\section*{Soft reset of a three-transistor pixel: premises}

I want the voltage at which a soft reset leaves the photodiode node when every frame brings the same signal. The node voltage $V$ is measured from the bulk of the silicon. Collected electrons lower $V$, and $S>0$ is the discharge between two resets, dark current included. The node capacitance $C$ is constant. All readings are referred to the node, so a constant source-follower gain has been divided out. I follow noise-free levels.

The reset transistor is n-channel. Its gate is held at a fixed voltage for a time $t_r$ in every frame, and it stays in weak inversion throughout this pulse. The drain lies high enough to leave out the reverse current; I put that current back in the last section. The discharge during the pulse itself is left out. In weak inversion the current falls exponentially with the source voltage, which is here the node voltage:
\begin{equation}
C\,\frac{dV}{dt}=K\,e^{-V/U_T},\qquad U_T=\frac{kT}{q}.
\label{eq:ode}
\end{equation}
The prefactor $K$ contains the gate voltage and the threshold, and is the same in all frames. At 230 K the thermal voltage is $U_T=19.8\,\mathrm{mV}$.

Multiplying (\ref{eq:ode}) by $e^{V/U_T}/(CU_T)$ turns the left side into a total derivative:
\begin{equation}
\frac{d}{dt}\,e^{V/U_T}=\frac{K}{CU_T}.
\label{eq:linear}
\end{equation}
So the exponential of the node voltage grows linearly in time. With $V_b$ at the beginning of the pulse and $V_e$ at its end,
\begin{equation}
e^{V_e/U_T}=e^{V_b/U_T}+A,\qquad A=\frac{K t_r}{C U_T}.
\label{eq:map}
\end{equation}
The large-signal level is the limit of $V_e$ for $V_b\to-\infty$ within this model:
\begin{equation}
V_\infty=U_T\ln A .
\label{eq:vinf}
\end{equation}

The gate edges couple to the node. I take them as fast and the coupling as constant, so the falling edge lowers the node by a fixed step and the next rising edge restores it. The step therefore cancels between one pulse and the next, and I quote all levels without it.

\section*{Wrong attempt: one reset level for all frames}

\textbf{This attempt is wrong, and so is its answer.} I keep it to locate the error.

The reset begins below the level at which it ends. I therefore treat the first exponential on the right of (\ref{eq:map}) as small and drop it:
\begin{equation}
e^{V_e/U_T}=A\quad\Longrightarrow\quad V_e=V_\infty\ \text{in every frame}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The exposure then takes the node to $V_s=V_\infty-S$. Let the readout compare $V_s$ with a stored reference $V_\infty$, obtained once from a reset after a large discharge. I call the result the fixed-reference reading,
\begin{equation}
Y=V_\infty-V_s .
\label{eq:ydef}
\end{equation}
The attempt gives $Y=S$, a straight line of slope 1. With an assumed conversion gain $g=q/C$ of 0.05 mV per electron, the signal of 10 mV stands for 200 electrons, and the slope of $Y$ against the electron number would be $g$ itself.

Wrong answer: at 10 mV the reset level exceeds $V_\infty$ by zero, and the fixed-reference reading is 10 mV.

\section*{The symptom}

Steady frames impose a charge balance. The exposure removes the charge $CS$, so the reset has to put back exactly $CS$, and the node has to rise by $S$ during the pulse.

I test the attempt against this. It claims that the pulse begins at $V_b=V_\infty-S$. Putting that into the full relation (\ref{eq:map}) gives
\begin{equation}
V_e-V_b=S+U_T\ln\!\left(1+e^{-S/U_T}\right).
\label{eq:symptom}
\end{equation}
At the signal in question the pulse lifts the node by 19.4 mV, whereas the exposure had lowered it by 10 mV. The surplus is 9.36 mV. The supposed steady state does not repeat.

The limit $S\to0$ makes the contradiction plainer. A node already at $V_\infty$, with no discharge at all, is lifted by $U_T\ln2$, or 13.7 mV, in the next pulse. By (\ref{eq:ode}) the current at $V_\infty$ is not zero. The level $V_\infty$ is where a pulse of length $t_r$ ends after a deep start; it is no resting point of the node.

\section*{The faulty line}

The faulty line is (\ref{eq:wrong}). Starting below the end level does not make $e^{V_b/U_T}$ small against $A$. On the attempt's own premise their ratio is
\begin{equation}
\frac{e^{V_b/U_T}}{A}=e^{-S/U_T},
\end{equation}
which equals 0.604 here. The term may be dropped when $S\gg U_T$, and the signal here is smaller than $U_T$.

The dropped term carries the memory of the previous reset. Without it each pulse seems to erase the past, and every reset seems to end at the same voltage.

\section*{Mended derivation}

I keep both terms. In steady frames the end level $V_e$ is the same from frame to frame for a given $S$, but its value has to come from the balance. The exposure connects the two ends of the pulse through
\begin{equation}
V_b=V_e-S .
\label{eq:steady}
\end{equation}
Inserting this in (\ref{eq:map}) and collecting the terms in $V_e$ gives
\begin{equation}
e^{V_e/U_T}\left(1-e^{-S/U_T}\right)=A=e^{V_\infty/U_T}.
\end{equation}
The logarithm yields the elevation of the reset level above its large-signal value:
\begin{equation}
\boxed{\;E(S)=V_e-V_\infty=-U_T\ln\!\left(1-e^{-S/U_T}\right)\;}
\label{eq:result}
\end{equation}
The argument of the logarithm lies between 0 and 1 for $S>0$, so $E$ is positive. It falls as $S$ grows and tends to zero for $S\gg U_T$.

The charge balance holds by construction. I can also check the pulse duration directly. Separating (\ref{eq:ode}) and dividing by $t_r$ gives, with $v=(V-V_\infty)/U_T$,
\begin{equation}
\int_{(E-S)/U_T}^{E/U_T}e^{v}\,dv
=e^{E/U_T}\left(1-e^{-S/U_T}\right)=1 ,
\end{equation}
so the node covers the distance $S$ in exactly the time $t_r$.

A rearrangement of (\ref{eq:result}) shows a symmetry:
\begin{equation}
e^{-E/U_T}+e^{-S/U_T}=1 .
\label{eq:sym}
\end{equation}
Elevation and signal can be exchanged. They are equal at $S=U_T\ln2$, and below that signal the elevation is the larger of the two. The symmetry also answers how much signal is needed to keep the elevation down to 1 mV: the required $S$ is $E$ evaluated at 1 mV, which gives 59.7 mV.

For weak signals $1-e^{-S/U_T}$ approaches $S/U_T$, and the elevation approaches $U_T\ln(U_T/S)$. Each halving of a weak signal then raises the reset level by a further $U_T\ln2$.

\section*{Size of the error at the cooled sensor}

For $T=230\,\mathrm{K}$ and $S=10\,\mathrm{mV}$, equation (\ref{eq:result}) gives
\begin{equation}
E=18.3\ \mathrm{mV}.
\end{equation}
The attempt had zero. Its error in the reset level is thus 1.83 times the signal. With the assumed conversion gain it corresponds to 367 electrons, against 200 electrons of signal. In the true steady state the dropped term $e^{V_b/U_T}$ is 1.52 times the term $A$ that was kept.

The fixed-reference reading (\ref{eq:ydef}) follows from $V_s=V_e-S$:
\begin{equation}
Y=S-E(S)=U_T\ln\!\left(e^{S/U_T}-1\right).
\label{eq:y}
\end{equation}
Here it is $-8.35\,\mathrm{mV}$, where the attempt promised 10 mV. Even the sign is different, because the signal lies below $U_T\ln2$: after the exposure the node is still above the stored reference.

The slope is wrong as well. Differentiating (\ref{eq:y}), with $S=gN$ for $N$ electrons, gives
\begin{equation}
\frac{dY}{dN}=\frac{g}{1-e^{-S/U_T}} .
\end{equation}
A conversion gain read from this slope at 10 mV would be 0.126 mV per electron instead of the assumed 0.05 mV. The excess factor is 2.52. It comes from the moving reset level, since $C$ was constant throughout. This is the low-light nonlinearity of the fixed-reference reading.

Against the attempt's straight line $Y=S$, the plot sets the steady fixed-reference reading (\ref{eq:y}) as a function of the signal, at $T=230\,\mathrm{K}$. The two merge at large signals, while towards weak ones the steady reading bends down ever more steeply. It passes through zero at $S=U_T\ln2$, which is 13.7 mV.

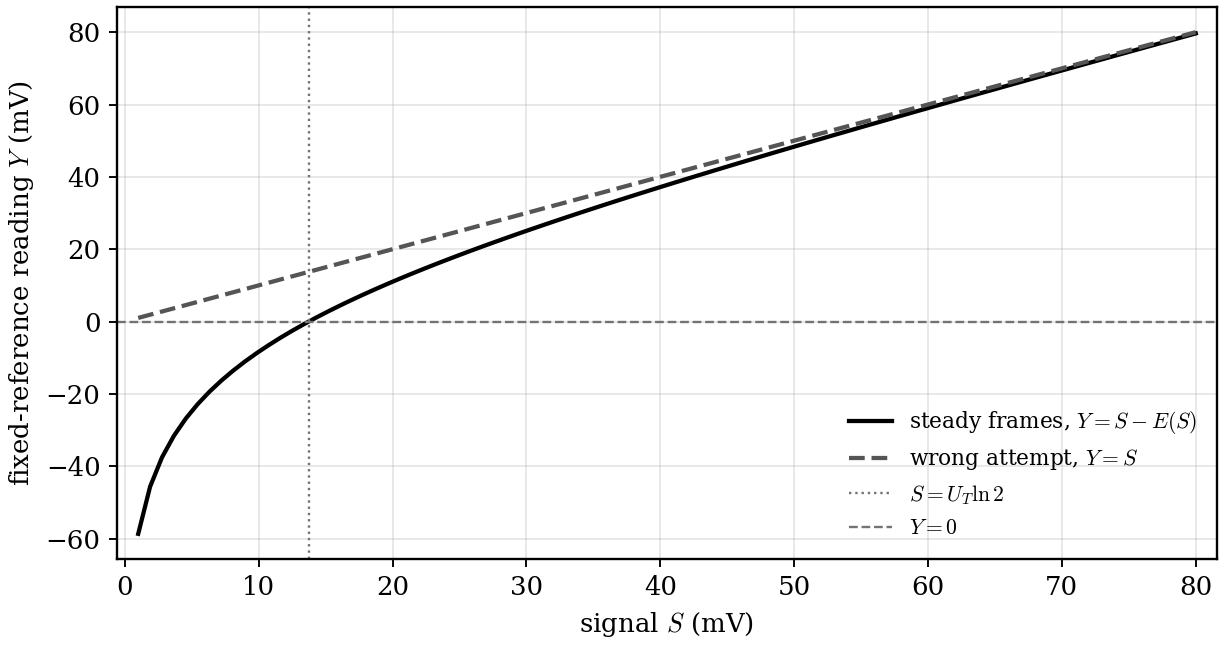

When $V_\infty$ and $U_T$ are known, (\ref{eq:y}) can be inverted to recover the steady signal:
\begin{equation}
S=U_T\ln\!\left(1+e^{Y/U_T}\right).
\end{equation}

\section*{What a difference reading does, and where lag enters}

I now sample the signal just before a reset and the new reset level just after it. Let $V_n$ be the level after reset $n$, and $S_n$ the discharge just before that reset. The difference reading is
\begin{equation}
D_n=V_n-(V_{n-1}-S_n)=S_n+V_n-V_{n-1}.
\label{eq:diff}
\end{equation}
In steady frames $V_n=V_{n-1}$ and $D_n=S_n$. The elevation cancels, and the steady response is linear. When the signal changes, the cancellation is lost.

With $y_n=e^{(V_n-V_\infty)/U_T}$ the relation (\ref{eq:map}) becomes a linear recursion:
\begin{equation}
y_n=1+e^{-S_n/U_T}\,y_{n-1}.
\label{eq:rec}
\end{equation}
I start from a reset that ended at $V_\infty$ after a large discharge, so $y_0=1$, and then hold the signal at $S$. Writing $r=e^{-S/U_T}$,
\begin{equation}
y_n=\sum_{k=0}^{n}r^k=\frac{1-r^{\,n+1}}{1-r}.
\label{eq:geom}
\end{equation}
The sum tends to $1/(1-r)$, which is (\ref{eq:result}) again. The level after reset $n$ lies above $V_\infty$ by $E_n=U_T\ln y_n$. The fixed-reference reading taken just before reset $n$ is $Y_n=S-E_{n-1}$. For $S=10\,\mathrm{mV}$ I get, in mV:

\begin{center}
\begin{tabular}{rrrr}
Frame $n$ & $E_n$ & $D_n$ & $Y_n$\\
\hline
1 & 9.36 & 19.36 & 10.00\\
2 & 13.42 & 14.06 & 0.64\\
3 & 15.52 & 12.10 & -3.42\\
5 & 17.36 & 10.67 & -6.69\\
10 & 18.27 & 10.05 & -8.22
\end{tabular}
\end{center}

The first dim frame reproduces the surplus of (\ref{eq:symptom}). What was a contradiction for a steady state is the correct transient after a bright one. The difference reading starts too high and falls towards $S$, which is lag. The fixed-reference reading starts at $S$ and drifts to the steady value (\ref{eq:y}).

The remaining distance to the steady level is
\begin{equation}
E-E_n=-U_T\ln\!\left(1-r^{\,n+1}\right).
\end{equation}
It drops below 0.1 mV after 10 dim frames. Since $r=e^{-S/U_T}$, a weaker signal makes the approach slower.

The opposite step gives an error of the opposite sign. From the steady state at 10 mV I let one frame bring 200 mV. The recursion (\ref{eq:rec}) and the difference (\ref{eq:diff}) then give a reading of 181.7 mV, which is 18.3 mV too low. The reset level has fallen back towards $V_\infty$, and this fall is subtracted from the signal.

\section*{The dark limit with the reverse current restored}

Equation (\ref{eq:result}) diverges for $S\to0$. The divergence belongs to the premise that the transistor carries no reverse current. With the drain at $V_D$, the weak-inversion current is $K(e^{-V/U_T}-e^{-V_D/U_T})$. In the variables $y=e^{(V-V_\infty)/U_T}$ and $\tau=t/t_r$, with $V_\infty$ still defined by (\ref{eq:vinf}), the pulse obeys
\begin{equation}
\frac{dy}{d\tau}=1-y\,e^{-d},\qquad d=\frac{V_D-V_\infty}{U_T}.
\end{equation}
Its solution over one pulse, from $y_b$ to $y_e$, is
\begin{equation}
y_e=e^{d}(1-p)+p\,y_b,\qquad p=\exp\!\left(-e^{-d}\right).
\end{equation}
Setting $y_b=y_e\,e^{-S/U_T}$ for steady frames gives
\begin{equation}
y_e=\frac{e^{d}(1-p)}{1-p\,e^{-S/U_T}} .
\label{eq:drain}
\end{equation}
For $S\to0$ this becomes $y_e=e^{d}$, so $V_e=V_D$: a node without discharge climbs, over many frames, to the drain voltage and stops there. For $d\to\infty$ both $p$ and $e^{d}(1-p)$ tend to 1, and (\ref{eq:result}) returns.

For an assumed drain voltage 200 mV above $V_\infty$, the reverse current lowers the elevation at 10 mV of signal by 0.0017 mV. In this model the error of 18.3 mV found above therefore stands to the figures printed.